# Dropping normal incidence from the boundary-layer term of a thick edge

## Premises and the result under examination

I take a scalar wave with time factor $e^{-i\omega t}$ and vacuum wavenumber $k=2\pi/\lambda$, which crosses the layer $0<z<h$ once. The half $x>0$ of the layer is an absorber of index $1-\delta+i\beta$, with $\beta\ge 0$. The half $x<0$ is vacuum, and the wall between them is vertical. Writing the field as $e^{ikz}\psi(x,z)$, I adopt the one-way paraxial equation, linear in $\delta$ and $\beta$:

$$\partial_z\psi=D\,\partial_x^2\psi-a\,\Theta(x)\,\psi,\qquad D=\frac{i}{2k},\qquad a=k(\beta+i\delta). \tag{1}$$

Here $\Theta$ is the unit step, and I fix $\sqrt D=e^{i\pi/4}/\sqrt{2k}$. Every result below refers to this equation.

Let $u(x,z)$ be $\psi$ divided by the incident unit plane wave. The Kirchhoff field gives each half of the layer the transmission of an unbounded film, and $B$ is the laterally integrated difference from it:

$$u_K=\Theta(-x)+e^{-az}\,\Theta(x),\qquad B(z)=\int_{-\infty}^{\infty}(u-u_K)\,dx. \tag{2}$$

I require $u-u_K$ and its slope to vanish far from the wall on both sides. The quantity $B$ is a complex length, and without an argument it means the value at the exit plane $z=h$.

At normal incidence and for $|ah|\ll1$, $B$ has no term of first order in $a$, and its leading term is

$$B_0=-\frac{4}{15\sqrt\pi}\,e^{i\pi/4}\,(ah)^2\,\ell,\qquad \ell=\sqrt{\frac{h}{2k}}. \tag{3}$$

The assumption I drop is normal incidence. I keep Eq. (1), tilt the incident wave in the plane perpendicular to the edge, and recover Eq. (3) as a special case.

## Where normal incidence enters

I set $v=\sin\theta$, where the angle of incidence $\theta$ is positive when the light travels from the vacuum side toward the absorber side. The incident wave that solves Eq. (1) with $a=0$ is $\exp(ikvx-ikv^2z/2)$. I write $\psi$ as this wave times $u$. The cross term of the second derivative gives $2Dikv\,\partial_xu=-v\,\partial_xu$, so that

$$\partial_zu=D\,\partial_x^2u-v\,\partial_xu-a\,\Theta(x)\,u,\qquad u(x,0)=1. \tag{4}$$

The tilt appears as a sideways drift of $v$ per unit depth.

From Eq. (4) I subtract $\partial_zu_K=-a\Theta(x)u_K$ and integrate over $x$. The diffraction term integrates to zero, because the slope of $u$ vanishes at both ends. The drift term leaves the difference between the two far values of $u$, which are $1$ on the left and $e^{-az}$ on the right. The balance is

$$\frac{dB}{dz}=v\left(1-e^{-az}\right)-a\int_0^\infty(u-u_K)\,dx,\qquad B(0)=0. \tag{5}$$

For $a=0$ the solution is $u=u_K=1$. The difference $u-u_K$ is therefore of first order in $a$, and the last term of Eq. (5) is of second order. At $v=0$ that term is the whole right-hand side, which proves that the first-order term of $B$ vanishes. Diffraction moves amplitude across the wall without changing its integral, and the absorber has to act a second time, on the displaced amplitude, before $B$ changes.

This is the step that uses normal incidence. For $v\ne0$ the first term of Eq. (5) equals $vaz$ to first order in $a$, and integration over the thickness gives

$$B_1=\tfrac12\,v\,a\,h^2. \tag{6}$$

The tilt restores a first-order term. To learn what happens to the second-order term (3), I solve Eq. (4) without expanding in $a$ or $v$.

## Solution for a tilted wave

I take the Laplace transform in depth, $U(x,s)=\int_0^\infty e^{-sz}u\,dz$ with $\operatorname{Re}s>0$. Extending the absorber to infinite depth does not change the field at $z=h$, since Eq. (4) carries information forward in $z$. The transformed equation is

$$sU-1=D\,U''-v\,U'-a\,\Theta(x)\,U,$$

where primes denote $x$ derivatives. Its bounded solution has the form

$$U=\frac1s+A\,e^{px}\quad(x<0),\qquad U=\frac1{s+a}+C\,e^{-rx}\quad(x>0).$$

The constant terms are the transform of $u_K$. The exponents obey $Dp^2-vp=s$ and $Dr^2+vr=s+a$, and I choose the roots

$$p=\frac{R_0+v}{2D},\qquad r=\frac{R_1-v}{2D},$$

$$R_0=\sqrt{v^2+4Ds},\qquad R_1=\sqrt{v^2+4D(s+a)}.$$

Both radicands have positive imaginary parts, so the principal square roots lie in the first quadrant. Then $\operatorname{Re}p=k\operatorname{Im}R_0$ and $\operatorname{Re}r=k\operatorname{Im}R_1$ are positive, and both exponentials decay away from the wall.

Continuity of $U$ and $U'$ at $x=0$ requires $C-A=\Delta$ and $pA=-rC$, where

$$\Delta=\frac1s-\frac1{s+a}$$

is the transform of $1-e^{-az}$. Hence $A=-r\Delta/(p+r)$ and $C=p\Delta/(p+r)$. Integrating the two exponentials over their half-lines gives the transform of $B$:

$$\hat B=\frac Ap+\frac Cr=\Delta\left(\frac1r-\frac1p\right).$$

I rationalise the reciprocals as $1/p=(R_0-v)/(2s)$ and $1/r=(R_1+v)/[2(s+a)]$. This separates $\hat B$ into a part odd in $v$ and a part even in $v$:

$$\hat B=\frac v2\left[\frac1{s^2}-\frac1{(s+a)^2}\right]+\Delta\left[\frac{R_1}{2(s+a)}-\frac{R_0}{2s}\right]. \tag{7}$$

Since $1/s^2$ is the transform of $z$ and $1/(s+a)^2$ that of $ze^{-az}$, the odd part is

$$B_{\rm odd}=\frac{vh}{2}\left(1-e^{-ah}\right). \tag{8}$$

For the even part I need the function $g(\zeta)$ of depth $\zeta$ whose transform is $R_0/(2s)$. With $b=v^2/(4D)$,

$$\frac{R_0}{2s}=\sqrt D\,\frac{\sqrt{s+b}}{s}=\sqrt D\left[\frac1{\sqrt{s+b}}+\frac{b}{s\sqrt{s+b}}\right].$$

The first term in the bracket is the transform of $e^{-b\zeta}/\sqrt{\pi\zeta}$. The second is the transform of $b$ times the integral of that function from $0$ to $\zeta$. Together they give

$$g(\zeta)=\sqrt{\frac{D}{\pi\zeta}}\;e^{-b\zeta}+\frac v2\,\operatorname{erf}\!\left(\frac{v\sqrt\zeta}{2\sqrt D}\right). \tag{9}$$

By the shift theorem, $R_1/[2(s+a)]$ is the transform of $e^{-a\zeta}g(\zeta)$. The factor $\Delta$ in Eq. (7) produces a convolution with $1-e^{-a\zeta}$, so

$$B_{\rm even}=-\int_0^h\left(1-e^{-a\zeta}\right)\left(1-e^{-a(h-\zeta)}\right)g(\zeta)\,d\zeta. \tag{10}$$

The sum $B=B_{\rm odd}+B_{\rm even}$ holds for any $ah$ and $v$ within Eq. (1).

I check the signs against ray optics by letting $D\to0$ at fixed $a$ and fixed $v>0$. Then $g\to v/2$, and Eqs. (8) and (10) add up to

$$B\to v\left[\frac{1-e^{-ah}}{a}-h\,e^{-ah}\right].$$

A ray that leaves the layer at $0<x<vh$ entered the absorber through the wall and crossed a depth $x/v$ of it. Its amplitude is $e^{-ax/v}$ in place of the Kirchhoff value $e^{-ah}$, and all other rays have their Kirchhoff amplitudes. Integrating $e^{-ax/v}-e^{-ah}$ over this strip reproduces the limit above.

## The odd part is a displacement of the edge

Expanding Eq. (8) in $ah$ gives

$$B_{\rm odd}=B_1+B_2+\dots,\qquad B_2=-\tfrac14\,vh\,(ah)^2. \tag{11}$$

The leading term agrees with Eq. (6), which I obtained from the balance without solving for the field. Equation (8) is linear in $v$ and does not contain $D$, so it is the complete correction of first order in the tilt, and diffraction has no part in it.

Suppose I move the step of the Kirchhoff field in the exit plane from $x=0$ to $x=x_0$. The strip in between changes its transmission from $e^{-ah}$ to $1$, and the lateral integral of the Kirchhoff field grows by $x_0(1-e^{-ah})$. This equals Eq. (8), to all orders in $a$, for

$$x_0=\frac{vh}{2}. \tag{12}$$

Measured from a Kirchhoff edge at $x_0$, the integrated difference is therefore $B_{\rm even}$, which starts at second order in $a$.

The same shift follows from placing a thin screen inside the layer. Let a screen with the transmission $u_K(x,h)$ stand at depth $z_s$, with vacuum behind it. Integrating Eq. (4) over $x$ without its absorber term shows that the lateral integral of the field grows by $v(1-e^{-ah})$ per unit depth behind the screen. At the exit plane it has gained $v(h-z_s)(1-e^{-ah})$, which matches Eq. (8) for $z_s=h/2$. A screen at mid-height thus carries the whole odd part.

For an edge facing the other way, the reflection $x\to-x$ turns the problem into Eq. (4) with $v$ reversed. The odd parts of two opposite edges, treated as independent, cancel in the sum and leave $2B_{\rm even}$. Both edges are displaced by $x_0$ in the direction in which the light drifts.

## The even part contains the boundary-layer term

The size of $b\zeta$ in Eq. (9) is set by

$$\varphi=\frac{kv^2h}{2}=\left(\frac{x_0}{\ell}\right)^2,\qquad bh=-i\varphi,$$

which compares the displacement with the diffraction length $\ell$. I now assume $|ah|\ll1$ and $\varphi\ll1$. The product of the two absorption factors in Eq. (10) becomes

$$a^2\zeta(h-\zeta)\left(1-\tfrac12ah+\dots\right).$$

In Eq. (9) the exponential contributes $-b\zeta$ relative to the leading term, and the error function contributes $+2b\zeta$, so

$$g(\zeta)=\sqrt{\frac{D}{\pi\zeta}}\,\left(1+b\zeta+\dots\right).$$

With $\tau=\zeta/h$, the integrals I need are

$$\int_0^1\tau^{1/2}(1-\tau)\,d\tau=\frac4{15},\qquad\int_0^1\tau^{3/2}(1-\tau)\,d\tau=\frac4{35}.$$

The first gives the leading term $-\frac{4}{15\sqrt\pi}(ah)^2\sqrt{Dh}$. Because $\sqrt{Dh}=e^{i\pi/4}\ell$, this is Eq. (3). The ratio of the second integral to the first is $3/7$, and so

$$B_{\rm even}=B_0\left[1-\frac{ah}{2}-\frac{3i}{7}\,\varphi+\dots\right]. \tag{13}$$

The omitted terms are of second order in the pair $ah$ and $\varphi$. The term $-ah/2$ is present at normal incidence too. The tilt term is imaginary, so at this order it turns the phase of the boundary-layer term by $-3\varphi/7$ and leaves its modulus unchanged.

Equations (3), (6) and (11) give the sizes of the two odd terms relative to the normal-incidence result:

$$\left|\frac{B_1}{B_0}\right|=\frac{|v|}{v_*},\qquad v_*=\frac{8}{15\sqrt\pi}\sqrt{\delta^2+\beta^2}\,\sqrt{\frac{kh}{2}}, \tag{14}$$

$$\left|\frac{B_2}{B_0}\right|=\frac{15\sqrt\pi}{8}\sqrt\varphi. \tag{15}$$

With the Kirchhoff edge left at $x=0$, Eq. (3) is the leading term under the condition $|v|\ll v_*$, which becomes stricter as the absorber becomes weaker. With the edge moved to $x_0$, the condition on the tilt is $\varphi\ll1$, which does not involve $\delta$ or $\beta$.

## Size for a silicon edge

The edge is 30 nm thick and the wavelength is 13.5 nm. I represent the silicon by a model absorber with the assumed constants $\delta$ = 0.001 and $\beta$ = 0.002, and I assume an angle of incidence of 6°. The numbers that follow belong to this model.

These inputs give $kh$ = 14.0 and $\ell$ = 5.68 nm. The product $ah$ has real part 0.0279, imaginary part 0.0140 and modulus 0.0312. The tilt gives $v$ = 0.105 and $\varphi$ = 0.0763. Both expansion parameters of Eq. (13) are below one tenth.

In the table, $B_{\rm even}$ comes from numerical integration of Eq. (10).

| Term | Real part (pm) | Imaginary part (pm) | Modulus (pm) |
|---|---|---|---|
| $B_0$, Eq. (3) | 0.118 | −0.824 | 0.833 |
| $B_1$, Eq. (6) | 43.8 | 21.9 | 49.0 |
| $B_2$, Eq. (11) | −0.459 | −0.611 | 0.764 |
| $B_{\rm odd}$, Eq. (8) | 43.3 | 21.3 | 48.3 |
| $B_{\rm even}$, Eq. (10) | 0.0839 | −0.817 | 0.822 |
| $B_{\rm odd}+B_{\rm even}$ | 43.4 | 20.5 | 48.0 |

The first correction $B_1$ is 58.8 times as large in modulus as the term $B_0$ that it corrects. By Eq. (14) the two are equal at an angle of incidence of 0.102°.

Subtracting $B_1$ does not suffice to isolate the boundary-layer term. By Eq. (15), the modulus of $B_2$ is 0.918 times that of $B_0$, so the second-order odd term is about as large as the term I am after. The displacement (12) removes both, together with all higher odd terms. It amounts to $x_0$ = 1.57 nm, whatever values I assume for $\delta$ and $\beta$.

The plot below shows the moduli against the angle of incidence, with $h$, $\lambda$, $\delta$ and $\beta$ held at the values above, $B_{\rm odd}$ taken from Eq. (8) and $B_{\rm even}$ from the expansion (13). With the Kirchhoff edge at $x=0$, the integrated difference leaves the level $|B_0|$ = 0.833 pm near 0.10° and then follows $|B_1|$. With the edge at $x_0$ it stays close to that level over the whole range, although $|B_2|$ alone reaches $|B_0|$ at 6.5°.

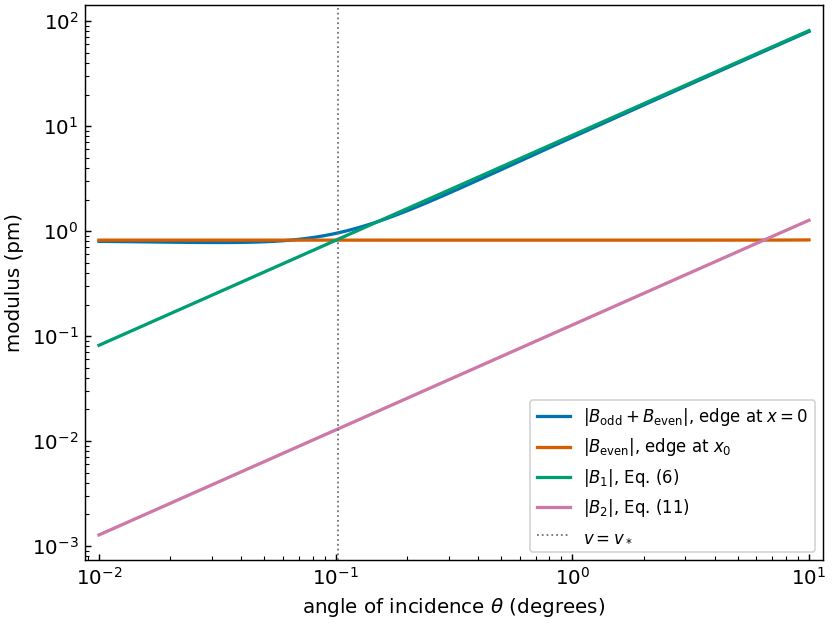

After that displacement, the tilt acts through the term $-3i\varphi/7$ in Eq. (13). Its modulus is 3.27 percent, which corresponds to a phase change of −1.87°. This is about twice the finite-absorption term $|ah|/2$, which is 1.56 percent. Equation (13) with both terms differs from the numerical value of Eq. (10) by 0.058 percent of $|B_0|$.

For this model edge at 6°, the integrated difference from a Kirchhoff edge at the foot of the wall has 57.6 times the modulus given by Eq. (3). The integrated difference from a Kirchhoff edge displaced by 1.57 nm departs from Eq. (3) by 4.1 percent of $|B_0|$.